# Appendix: A large $C_4$ misread as a large connected $T_4$

The attempt in Section A.2 is **wrong**. It takes a large quadruple coefficient of a configuration-interaction (CI) vector for a large connected quadruple amplitude of coupled cluster theory.

## A.1 Conventions and data

Let $|\Phi\rangle$ be a determinant of $N$ electrons in orthonormal spin orbitals, and $|\Psi\rangle$ a full CI (FCI) state that overlaps it, scaled so that $\langle\Phi|\Psi\rangle=1$. An excitation operator of rank $k$ is a product of $k$ factors $a_a^\dagger a_i$, with $i$ occupied and $a$ empty in $|\Phi\rangle$. One such operator is kept for each excited determinant. The two descriptions of the state are

$$|\Psi\rangle=(1+C)|\Phi\rangle=e^{T}|\Phi\rangle,\qquad C=\sum_{k=1}^{N}C_k,\qquad T=\sum_{k=1}^{N}T_k, \tag{A1}$$

where $C_k$ and $T_k$ are linear combinations of rank-$k$ operators. The $T_k$ are called connected, and products of two or more of them disconnected.

The setting is a model with the orbital layout of LiH in the STO-3G basis: four electrons, four $\sigma$ and two $\pi$ orbitals, and the reference $1\sigma^2 2\sigma^2$. For spin $s=\alpha,\beta$, define core and valence excitations

$$x_s=a^\dagger_{4\sigma s}a_{1\sigma s},\qquad y_s=a^\dagger_{3\sigma s}a_{2\sigma s},\qquad X=x_\alpha+x_\beta,\qquad Y=y_\alpha+y_\beta .$$

These operators commute, and $x_s^2=y_s^2=0$ (Section A.5). Hence $X^2/2=x_\alpha x_\beta$ and $X^3=0$, and likewise for $Y$. The model's FCI vector is taken to be

$$1+C=\sum_{m,n=0}^{2}c_{mn}\frac{X^mY^n}{m!\,n!},\qquad c_{00}=1, \tag{A2}$$

with all other coefficients zero. Thus $c_{mn}$ multiplies each determinant made by $m$ core and $n$ valence excitations, with the phase fixed by the operator product. Amplitudes $t_{mn}$ are defined by the same expansion of $T$, with $t_{00}=0$.

The coefficients below are assumed values. Every numerical result belongs to this model and is not a computed property of LiH.

| Rank | Assumed FCI coefficients |
|---|---|
| 1 | $c_{10}$ = 0.001, $c_{01}$ = 0.03 |
| 2 | $c_{20}$ = −0.01, $c_{11}$ = 0.002, $c_{02}$ = −0.1 |
| 3 | $c_{21}$ = −0.0002, $c_{12}$ = 0.0001 |
| 4 | $c_{22}$ = 0.00105 |

The task is to find the connected amplitude $t_{22}$ of the quadruply excited determinant $|Q\rangle=x_\alpha x_\beta y_\alpha y_\beta|\Phi\rangle$.

## A.2 The wrong attempt

**Line 1.** The coefficient of $|Q\rangle$ is the largest beyond the doubles. In magnitude it is 5.25 times the largest triple coefficient.

**Line 2.** Both forms in (A1) describe the same state, so their rank-four parts agree.

**Line 3.** The rank-four term of $T$ is $T_4$, so $T_4=C_4$.

**Line 4 (wrong answer).** Therefore $t_{22}$ = 0.00105. The connected quadruple is the leading cluster beyond the doubles, and deleting $T_4$ removes $|Q\rangle$ from the wavefunction.

## A.3 The symptom

Apply the same reasoning to two pairs that do not interact. Let $H=H_A+H_B$, where $H_A$ acts on two electrons in $1\sigma,4\sigma$ and $H_B$ on two electrons in $2\sigma,3\sigma$. A product of pair eigenstates is then an eigenstate of $H$. For two singlet pairs it has

$$1+C=\left(1+c_{10}X+\tfrac12c_{20}X^2\right)\left(1+c_{01}Y+\tfrac12c_{02}Y^2\right), \tag{A3}$$

so its quadruple coefficient is $c_{20}c_{02}$. With the tabulated pair coefficients, Line 3 gives a connected amplitude of 0.00100. This is 95.2 % of the answer in Line 4, although nothing now couples the pairs.

Because $X^3=Y^3=0$, the two factors in (A3) equal $e^{T_A}$ and $e^{T_B}$, with

$$T_A=c_{10}X+\tfrac12\left(c_{20}-c_{10}^2\right)X^2,\qquad T_B=c_{01}Y+\tfrac12\left(c_{02}-c_{01}^2\right)Y^2 .$$

These commute, so $T=T_A+T_B$ reproduces the state with singles and doubles alone, and $T_4=0$.

Adding the attempt's $T_4$ spoils this agreement. With four electrons, $T_4$ times any excitation vanishes, so

$$e^{T_A+T_B+T_4}=e^{T_A+T_B}+T_4 .$$

The coefficient of $|Q\rangle$ becomes $2c_{20}c_{02}$, twice the value from which the analysis started.

The projected energy does not expose the slip. A Hamiltonian with at most two-body terms couples $\langle\Phi|$ to ranks no higher than two, so $T_4$ does not enter $\langle\Phi|He^T|\Phi\rangle$.

## A.4 The faulty line

Line 3 is at fault. Line 2 equates $C_4$ with the rank-four part of $e^T$, and Line 3 substitutes the rank-four part of $T$. Ranks add under multiplication, so $e^T$ reaches rank four through every partition of four: $4$, $3+1$, $2+2$, $2+1+1$ and $1+1+1+1$. The attempt keeps the first and drops the other four.

## A.5 The mended derivation

Excitation operators contain creators of empty orbitals and annihilators of occupied orbitals. The two orbital sets are disjoint, so all these factors anticommute. Each excitation operator has an even number of factors, and therefore any two of them commute. A repeated factor gives zero, so each squares to zero.

A product of total rank above $N$ repeats an annihilator and vanishes. Hence $C^{N+1}=T^{N+1}=0$, and both the exponential and the logarithm terminate:

$$T=\ln(1+C)=\sum_{j=1}^{N}\frac{(-1)^{j+1}}{j}\,C^j . \tag{A4}$$

The exponential and the logarithm are inverse formal power series, so they are inverse maps on these nilpotent operators. The state fixes $C$, because the excited determinants are linearly independent. Thus $T$ exists and is unique.

Collecting equal ranks in $1+C=e^T$ gives

$$\begin{aligned}
C_1&=T_1,\\
C_2&=T_2+\tfrac12T_1^2,\\
C_3&=T_3+T_1T_2+\tfrac16T_1^3,\\
C_4&=T_4+T_1T_3+\tfrac12T_2^2+\tfrac12T_1^2T_2+\tfrac1{24}T_1^4 .
\end{aligned} \tag{A5}$$

The rank-four part of (A4) is the replacement for Line 3:

$$T_4=C_4-C_1C_3-\tfrac12C_2^2+C_1^2C_2-\tfrac14C_1^4 . \tag{A6}$$

For the model, (A4) makes $T$ a polynomial in $X$ and $Y$. Matching the coefficients of $X^mY^n/(m!\,n!)$ in (A5) gives $t_{10}=c_{10}$, $t_{01}=c_{01}$ and

$$\begin{aligned}
t_{20}&=c_{20}-t_{10}^2,\qquad t_{11}=c_{11}-t_{10}t_{01},\qquad t_{02}=c_{02}-t_{01}^2,\\
t_{21}&=c_{21}-t_{20}t_{01}-2t_{11}t_{10}-t_{10}^2t_{01},\\
t_{12}&=c_{12}-t_{02}t_{10}-2t_{11}t_{01}-t_{10}t_{01}^2 .
\end{aligned} \tag{A7}$$

At rank four, $t_{22}=c_{22}-D$, where the disconnected part is

$$\begin{aligned}
D={}&2\left(t_{21}t_{01}+t_{12}t_{10}\right)+\left(t_{20}t_{02}+2t_{11}^2\right)\\
&+\left(t_{20}t_{01}^2+t_{02}t_{10}^2+4t_{11}t_{10}t_{01}\right)+t_{10}^2t_{01}^2 .
\end{aligned} \tag{A8}$$

The four groups follow the order of the four products in the last line of (A5). For the independent pairs of (A3), $c_{mn}=c_{m0}c_{0n}$. Equation (A7) then gives $t_{11}=t_{21}=t_{12}=0$, and (A8) gives $D=c_{20}c_{02}$. Hence $t_{22}=0$, and the symptom is gone.

## A.6 Size of the error

For the assumed coefficients, (A7) gives the doubles $t_{20}$ = −0.010001, $t_{11}$ = 0.00197 and $t_{02}$ = −0.1009. The triples are $t_{21}$ = 9.61 × 10⁻⁵ and $t_{12}$ = 8.18 × 10⁻⁵. The coefficient of $|Q\rangle$ divides as follows.

| Term | Contribution to $c_{22}$ | Share (%) |
|---|---|---|
| $T_1T_3$ | 5.93 × 10⁻⁶ | 0.564 |
| $T_2^2/2$ | 0.001017 | 96.8 |
| $T_1^2T_2/2$ | −8.87 × 10⁻⁶ | −0.844 |
| $T_1^4/24$ | 9.00 × 10⁻¹⁰ | 8.57 × 10⁻⁵ |
| $T_4$ | 3.61 × 10⁻⁵ | 3.44 |

The mended answer is $t_{22}$ = 3.61 × 10⁻⁵. The attempt overestimates it by a factor of 29.1, an absolute error of $D$ = 0.001014. Most of this error is $T_2^2/2$, the product of double excitations. Combined with the correct lower amplitudes, the wrong $t_{22}$ would give $|Q\rangle$ the coefficient $c_{22}+D$ = 0.00206, which is 1.97 times the FCI value.

Both conclusions of Line 4 fail. The connected quadruple is smaller than either connected triple, at 0.38 times the larger one. Deleting $T_4$ with the other amplitudes held fixed leaves 96.6 % of the coefficient of $|Q\rangle$ in place.

Since $D$ depends on ranks one to three alone, a change in $c_{22}$ at fixed lower coefficients passes unchanged into $t_{22}$. A change of 1 % in $c_{22}$ therefore alters the model's $t_{22}$ by 29 %. Setting $c_{22}=0$ would give $t_{22}=-D$, larger in magnitude than the amplitude found above. The size of $C_4$ by itself thus fixes neither a large nor a small $T_4$: the connected amplitude is the difference (A6).

The mended $t_{22}$ falls linearly and changes sign as the valence double coefficient $c_{02}$ grows more negative, while the attempt's answer stays at $c_{22}$ = 0.00105. The figure shows both, together with the disconnected part $D$, against $c_{02}$ with all other FCI coefficients held at their assumed values. The assumed $c_{02}$ = −0.1 lies close to the point $c_{02}$ = −0.104, where $D$ supplies the whole coefficient of $|Q\rangle$ and $t_{22}$ vanishes.

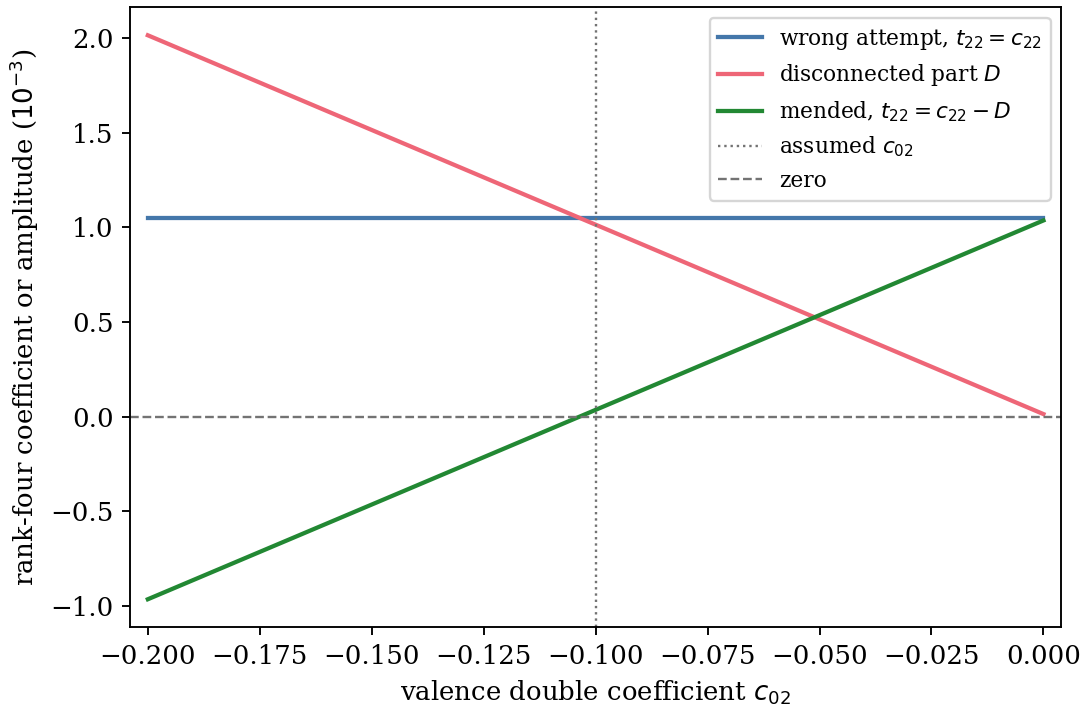

